Half-quantum formal polarisation of centrosymmetric perovskites

1. Result

The formal polarisation of an insulating crystal is a lattice of values P + eR/Ω. Here e > 0 is the elementary charge, R runs over the lattice vectors and Ω is the volume of the primitive cell. SI units are used, and the macroscopic electric field is zero. For a simple cubic lattice with constant a, Ω = a³, and each Cartesian component of P is defined modulo the quantum

P₀ = e/a².

Write p = P/P₀, and let the sign ≡ mean equality up to an integer in each component.

The cubic perovskite ABO₃ has five sites τ_s in its cell:

A at (0, 0, 0),
B at a(½, ½, ½),
O at a(½, ½, 0), a(½, 0, ½) and a(0, ½, ½).   (1)

The formal ionic charges are q_A e, q_B e and −2e, where q_A and q_B are integers and neutrality requires q_A + q_B = 6. The crystal is called I-V, II-IV or III-III when (q_A, q_B) is (1, 5), (2, 4) or (3, 3).

Inversion symmetry requires p ≡ −p, which does not force p to vanish. Together with the cubic axes it allows two classes:

p ≡ (0, 0, 0)   or   p ≡ (½, ½, ½).   (2)

The charge of the B ion selects between them:

p ≡ (q_B/2)(1, 1, 1).   (3)

A cubic I-V or III-III perovskite therefore has the formal polarisation e/(2a²) modulo e/a² along [001], and likewise along [100] and [010]. A cubic II-IV perovskite has zero modulo e/a².

Equation (3) holds under either of two sets of premises. In the first, the charge and the current of the crystal divide among localised, inversion-symmetric ions of integer charge, each obeying its own continuity equation (section 3). In the second, independent electrons fill spin-degenerate bands below a gap, and the B ion with its formal charge has an even number of electrons (section 4). Section 5 sets out both in full.

Cubic SrTiO₃ is taken here as a II-IV crystal that meets these premises. Its room-temperature lattice constant is a = 3.905 Å (compiled value, listed by Zhang 2017), which gives P₀ = 1.05 C/m². Each component of its formal polarisation takes the values 0, ±P₀, ±2P₀ and so on. A model I-V or III-III crystal, assumed to have the same lattice constant, has the values ±P₀/2, ±3P₀/2 and so on, with P₀/2 = 0.525 C/m².

2. What symmetry allows

An operation that maps the crystal onto itself must map the set of its polarisation values onto itself. It need not leave any single member of the set unchanged.

For every site in (1), 2τ_s is a lattice vector. Inversion through the origin sends τ_s to −τ_s = τ_s − 2τ_s, an equivalent site, so it is a symmetry of the crystal. Polarisation is a polar vector and changes sign under inversion. Hence −p must belong to the same set as p, which means that 2p is a vector of integers. Each component of p is then 0 or ½ modulo 1.

The threefold rotation about [111] permutes the three components cyclically. Applied to the set, it gives p_x ≡ p_y ≡ p_z. Of the eight combinations allowed by inversion, the two in (2) remain.

The second class does not contain the zero vector. Its shortest members are the eight vectors (±½, ±½, ±½), which the cubic operations permute among themselves. Both classes thus have the full cubic symmetry, and a calculation is needed to decide between them.

3. First derivation: dipole moment of localised ions

Definition

Let the total charge density, nuclei included, be a sum of localised blocks, one for each site of each cell:

ρ(r) = Σ_R Σ_s ρ_s(r − R − τ_s).

Block s has the charge q_s e, with q_s an integer. It decays fast enough for its first moment to converge absolutely, and it keeps its charge when the atoms move. The polarisation is the dipole moment of one set of five blocks divided by the cell volume:

P = (1/Ω) Σ_s ∫ r ρ_s(r − τ_s) d³r.   (4)

Let the current density of the crystal likewise be a sum of localised block currents, and let each block obey a continuity equation of its own. The time derivative of a block's first moment then equals the volume integral of its current density. The derivative of (4) is therefore the mean current density of the crystal, as required of a polarisation.

Put r = τ_s + x in the integral. It splits into the term q_s e τ_s and the internal dipole ∫ x ρ_s(x) d³x. Every site in (1) is a centre of inversion, and the blocks are taken to share that symmetry: ρ_s(−x) = ρ_s(x). The integrand of the internal dipole is then odd and the integral vanishes. What remains is

p = Σ_s q_s τ_s/a.   (5)

Origin and quantum

Moving the origin by a vector d changes (5) by −(d/a) Σ_s q_s. This is zero, because q_A + q_B − 6 = 0.

The choice of which periodic image of a block belongs to the cell does change (5). Replacing τ_s by τ_s + R leaves ρ(r) as it was and adds the integer vector q_s R/a to p. In the same way, a single electron may be counted with the image of its block in the cell displaced by R, which adds −R/a. With whole electrons and nuclei as the units that may be reassigned, p can be changed by any integer vector, and every such change is an integer vector. This is the quantum P₀ = e/a² in each component.

The sum

Along z, the A ion and one oxygen ion lie at z = 0 and contribute nothing to (5). The B ion and the other two oxygen ions lie at z = a/2. Hence

p_z = q_B/2 + (−2)(½) + (−2)(½) = (q_B − 4)/2.

Along x and along y it is again the B ion and two of the three oxygen ions that have the coordinate a/2, so

p = [(q_B − 4)/2](1, 1, 1).   (6)

The term −4/2 is an integer and drops out modulo 1. This proves (3).

The same sum can be read in terms of (001) planes. The crystal is a stack of alternating AO and BO₂ planes, a/2 apart. Per area a², an AO plane carries the charge (q_A − 2)e and a BO₂ plane carries (q_B − 4)e. The two are opposite by neutrality.

Type | AO plane, in e | BO₂ plane, in e | p_z from (6) | p_z modulo 1
I-V | −1 | +1 | +½ | ½
II-IV | 0 | 0 | 0 | 0
III-III | +1 | −1 | −½ | ½

The surface charge

The value (6) can be recovered from the charge of a (001) surface. Shrink each block to a point, which leaves (5) unchanged. Keep the planes at z = 0, −a/2, −a and so on, with their bulk charges and positions, and remove all those above. Let the top plane have the charge σ_t per unit area. The planes below it then carry −σ_t, +σ_t and so on.

Define the macroscopic charge density at height z as the charge per unit area between z − a/2 and z + a/2, divided by a. For z < 0 this window holds one plane of each kind, and the density is zero. For 0 < z < a/2 it holds the top plane alone, and the density is σ_t/a. For z > a/2 it is empty. Integration over z gives the macroscopic surface charge

σ = (σ_t/a)(a/2) = σ_t/2.   (7)

A BO₂ termination has σ = (q_B − 4)P₀/2, which is P_z as given by (6). An AO termination has σ = −(q_B − 4)P₀/2. The two differ by (q_B − 4)P₀, a whole number of quanta, so both satisfy σ/P₀ ≡ p_z. In a I-V or III-III crystal the two terminations realise the members +P₀/2 and −P₀/2 of one set.

Now continue the stack of a II-IV crystal with a I-V or III-III crystal of the same lattice constant. The II-IV planes are neutral, so by (7) the interface carries half the charge of the first charged plane, ±P₀/2. Adding a whole number of elementary charges to every interface cell cannot cancel this. Cancellation takes an odd multiple of e/2 per area a² on average. For the lattice constant of SrTiO₃, the smallest compensating density in this point-charge model is 1/(2a²) = 3.28 × 10¹⁴ elementary charges per cm².

4. Second derivation: Berry phase of the occupied bands

Definition

This derivation makes no division of the electrons among the ions. The nuclei are point charges Z_s e at the sites (1), where Z_s is the atomic number and Z_s = 8 for oxygen. All electrons, core electrons included, move independently in the Hamiltonian

H = −ħ²∇²/(2m_e) + V(r).

The potential V is real, independent of spin, periodic, and even about the A site: V(−r) = V(r). The lowest N bands hold two electrons at each wave vector k, and a gap separates them from all other bands. Neutrality requires

Z_A + Z_B + 24 = 2N.   (8)

At each k choose an orthonormal basis ψ_nk(r) = exp(ik·r) u_nk(r), n = 1, …, N, of the occupied orbital states. The functions u_nk have the period of the lattice and are normalised in one cell. Such a choice will be called a frame. It is required to be smooth in k and periodic, in the sense that ψ_nk is unchanged when a reciprocal lattice vector G is added to k. Equivalently, adding G multiplies u_nk by exp(−iG·r). A known theorem guarantees such a frame for an isolated group of bands with time-reversal symmetry, whose Chern numbers vanish. Time-reversal symmetry holds here because H is real.

Define the Berry connection along z, summed over the occupied bands, and its integral across the Brillouin zone:

𝒜(k) = Σ_n i⟨u_nk | ∂u_nk/∂k_z⟩,
φ(k_x, k_y) = ∫ 𝒜(k) dk_z, with k_z from 0 to 2π/a.   (9)

For a gapped system of independent electrons in zero field, the Berry-phase formula of King-Smith and Vanderbilt gives

P_z = (e/Ω) Σ_s Z_s z_s − [2e/(2π)³] ∫ 𝒜(k) d³k.

Here z_s is the z coordinate of site s, the integral covers the Brillouin zone, the factor 2 counts spin, and the minus sign is that of the electron charge. The cross-section of the zone has the area (2π/a)². With φ̄ the mean of φ over this cross-section, the integral equals (2π/a)² φ̄. Division by e/a² gives

p_z = Σ_s Z_s z_s/a − φ̄/π.   (10)

Change of frame and quantum

Any two frames are related by a unitary N × N matrix U(k) that is smooth and periodic in k:

u′_nk = Σ_l u_lk U_ln(k).

Insert this in (9) and use the orthonormality of the u_lk. The connection becomes

𝒜′ = 𝒜 + i tr(U† ∂U/∂k_z) = 𝒜 + i ∂(ln det U)/∂k_z.

Write det U = exp(−iβ) with β real and continuous. Then 𝒜′ = 𝒜 + ∂β/∂k_z. Since U is periodic, β changes across the zone by 2πm with m an integer, and

φ′ = φ + 2πm.   (11)

The integer m depends continuously on k_x and k_y, so it is the same over the whole cross-section.

Each spin direction contributes −φ̄/(2π) to (10) and may be given a frame of its own. By (11), p_z can thus be changed by any integer. Counting a nucleus with another cell also changes p_z by an integer. The quantum is again e/a². In what follows both spin directions are given the same frame.

Inversion fixes the phase

Combine inversion with complex conjugation, so that ψ(r) goes to ψ*(−r). This operation commutes with H, because V is real and even. It maps exp(ik·r) to itself. It therefore maps the occupied states at k onto the occupied states at the same k, and the functions

ũ_nk(r) = u*_nk(−r)

are an orthonormal basis of them. These functions are smooth in k. Adding G to k multiplies them by the complex conjugate of exp(+iG·r), which is exp(−iG·r). They are thus another frame.

To find its connection, substitute r → −r in the integral over the cell:

i⟨ũ_nk | ∂ũ_nk/∂k_z⟩ = i⟨∂u_nk/∂k_z | u_nk⟩ = −i⟨u_nk | ∂u_nk/∂k_z⟩.

The last step follows from differentiating ⟨u_nk | u_nk⟩ = 1. The new frame consequently has the phase −φ. By (11) its phase is also φ + 2πm for some integer m. Equating the two gives

φ = −πm,   (12)

with one value of m for all k_x and k_y. The electronic term of (10) is then −φ̄/π = m, an integer. Each spin direction contributes a multiple of half a quantum, and the two equal contributions add to a whole number of quanta.

The nuclei decide the class

Modulo 1, equation (10) reduces to its nuclear term. The B nucleus and two oxygen nuclei lie at z = a/2 and the other two nuclei at z = 0, so

p_z ≡ Z_B/2 + 8(½ + ½) = Z_B/2 + 8.

The same argument applies along x and y, and

p ≡ (Z_B/2)(1, 1, 1).   (13)

The B site is a centre of inversion too, so the argument can be repeated with the origin there. The A nucleus and one oxygen nucleus then lie at z = −a/2, and the nuclear term is −Z_A/2 − 4. This differs from Z_B/2 + 8 by (Z_A + Z_B + 24)/2, which by (8) is the integer N. Both origins give the same class.

It remains to connect (13) with the formal charges. A B ion of charge q_B e has Z_B − q_B electrons. If this number is even, as it is for closed shells, then Z_B/2 ≡ q_B/2, and (13) becomes (3). This completes the second proof.

The table applies (13) to SrTiO₃ and to two model crystals. These have the compositions LaAlO₃ and KTaO₃, are placed on the sites (1), and are assumed to meet the premises of this section.

Composition | Type | Z_A | Z_B | N | Z_B/2 + 8 | p_z modulo 1
SrTiO₃ | II-IV | 38 | 22 | 42 | 19 | 0
LaAlO₃ | III-III | 57 | 13 | 47 | 14.5 | ½
KTaO₃ | I-V | 19 | 73 | 58 | 44.5 | ½

Equation (12) in a model band

Take one chain along z per area a². It has an odd oxygen orbital of energy −Δ at z = 0 and an even B orbital of energy +Δ at z = a/2, with Δ ≠ 0. The orbitals are orthonormal, and the position operator is taken to be diagonal in them. Their opposite parities make the hopping from an oxygen orbital +t to one neighbour and −t to the other. Put κ = k_z a, and let the Bloch sums carry the phases of the orbital positions. The Hamiltonian then has the elements

H₁₁ = −Δ,   H₂₂ = Δ,   H₁₂ = ig,   H₂₁ = −ig,   with g = 2t sin(κ/2).

Its lower eigenvalue is −E, where E = √(Δ² + g²). The eigenvector is

v = (cos(θ/2), i sin(θ/2)),   with cos θ = Δ/E and sin θ = g/E.

Direct differentiation gives ⟨v | ∂v/∂κ⟩ = 0. Periodicity of the frame requires that κ → κ + 2π multiply the two components by exp(−2πiz/a), that is by +1 and −1.

For Δ > 0 this step sends θ to −θ. The vector v meets the condition as it stands, and φ = 0. For Δ < 0 it sends θ to 2π − θ, and the periodic frame is exp(−iκ/2)v. Its connection with respect to κ is ½, so φ = π. The doubly occupied band contributes 0 to p_z in the first case and −1 in the second, for any t. Neither the strength of the hopping nor the order of the two levels changes the class.

5. What each derivation assumes

Premises common to both

The crystal is neutral, periodic and insulating, in zero macroscopic field, with its atoms on the sites (1). Polarisation values that differ by e/a² in a component are identified. The result fixes the set of values and selects no member of it. A member is singled out by further information, such as the termination in (7).

Premises of the first derivation

(a) The charge density is a sum of localised blocks with convergent first moments, and each block keeps its charge when the atoms move. The current density of the crystal is the sum of localised block currents, and each block obeys its own continuity equation. Together these conditions make (4) a polarisation.

(b) The blocks have the integer charges q_A, q_B and −2. These are inputs, and the derivation does not determine them.

(c) Each block is even about its own site. This removes the internal dipoles and leads from (4) to (5).

(d) For the surface and interface charges, the planes keep their bulk charges and positions up to the boundary. The bulk result (6) does not use this premise.

No Hamiltonian, band structure or spin degeneracy enters the first derivation.

Premises of the second derivation

(a) The electrons are independent, and a gap separates the occupied bands from the rest. This allows the Berry-phase formula (10).

(b) The potential is real and even. Reality provides the smooth periodic frame, and the two properties together give the quantisation (12).

(c) The Hamiltonian is independent of spin, and every occupied band holds both spin directions. This turns the electronic term into an integer. A singly occupied band with φ = π would contribute −½ and change the class.

(d) The B ion with its formal charge has an even number of electrons. This premise converts (13) into (3), and (13) itself does not use it.

No ionic charges, ionic shapes or surfaces enter the proof of (13).

How the two sets of premises are related

The two definitions describe the same quantity when the blocks are built from nuclei and occupied Wannier functions. The z coordinates of the Wannier centres of one cell add up to aφ̄/(2π). The electronic term of (10) is therefore the dipole moment of charges −2e at those centres, divided by Ω and expressed in units of P₀. In SrTiO₃, assign 18 electrons to the Ti⁴⁺ block and 10 to each O²⁻ block. The electrons at z = a/2 then contribute −19 to p_z. This cancels the nuclear term 19 and reproduces the zero of (6).

The integer charges of the first derivation are charges of blocks, which need not equal those found from orbital occupations. In the model chain with Δ > 0, the mean number of electrons in the B orbital is

ν = 2⟨sin²(θ/2)⟩ = 1 − ⟨Δ/E⟩,

where the brackets denote the average over κ. The assumed values Δ = 2 eV and t = 1 eV give ν = 0.165. Nevertheless φ = 0, so the Wannier function is centred on oxygen, and both of its electrons belong to the oxygen block.

As Δ is varied at fixed t = 1 eV or t = 0.25 eV, the orbital occupation ν = 1 − ⟨Δ/E⟩, plotted for both signs of Δ, changes continuously and depends on the hopping. The number of electrons in the B block, 2φ/π, is instead exactly 2 for Δ < 0 and 0 for Δ > 0, for either t. It jumps only at Δ = 0, where the gap closes, and the jump changes p_z by one whole quantum and leaves the class as it was.

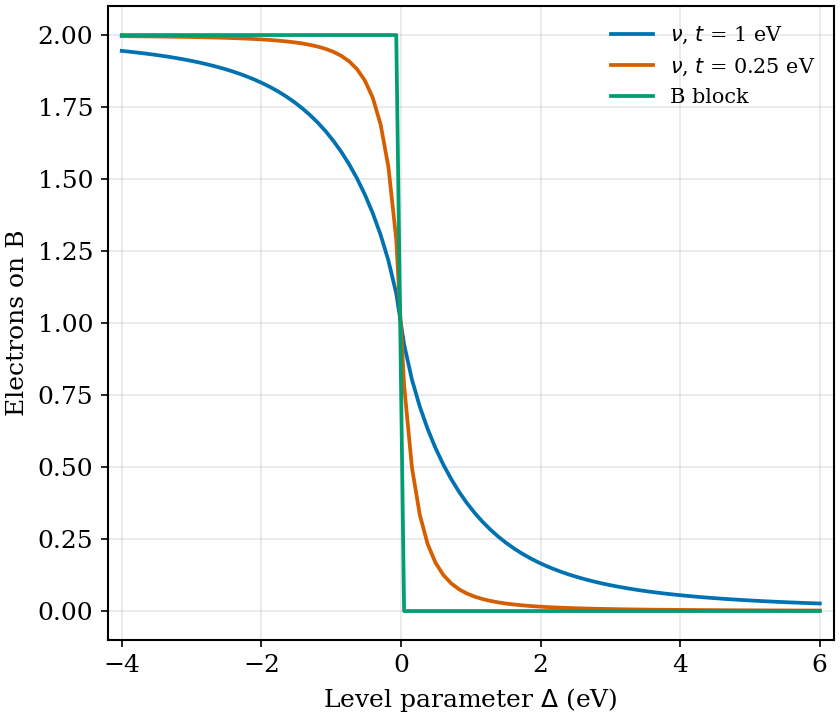

The first set of premises does not imply the second. It admits a B block with an odd number of electrons. In that case q_B and Z_B have opposite parity, and the class follows from (3) and differs from (13). Where both sets hold, q_B and Z_B have the same parity, and both derivations give zero for a II-IV perovskite and e/(2a²) modulo e/a² for a I-V or III-III perovskite.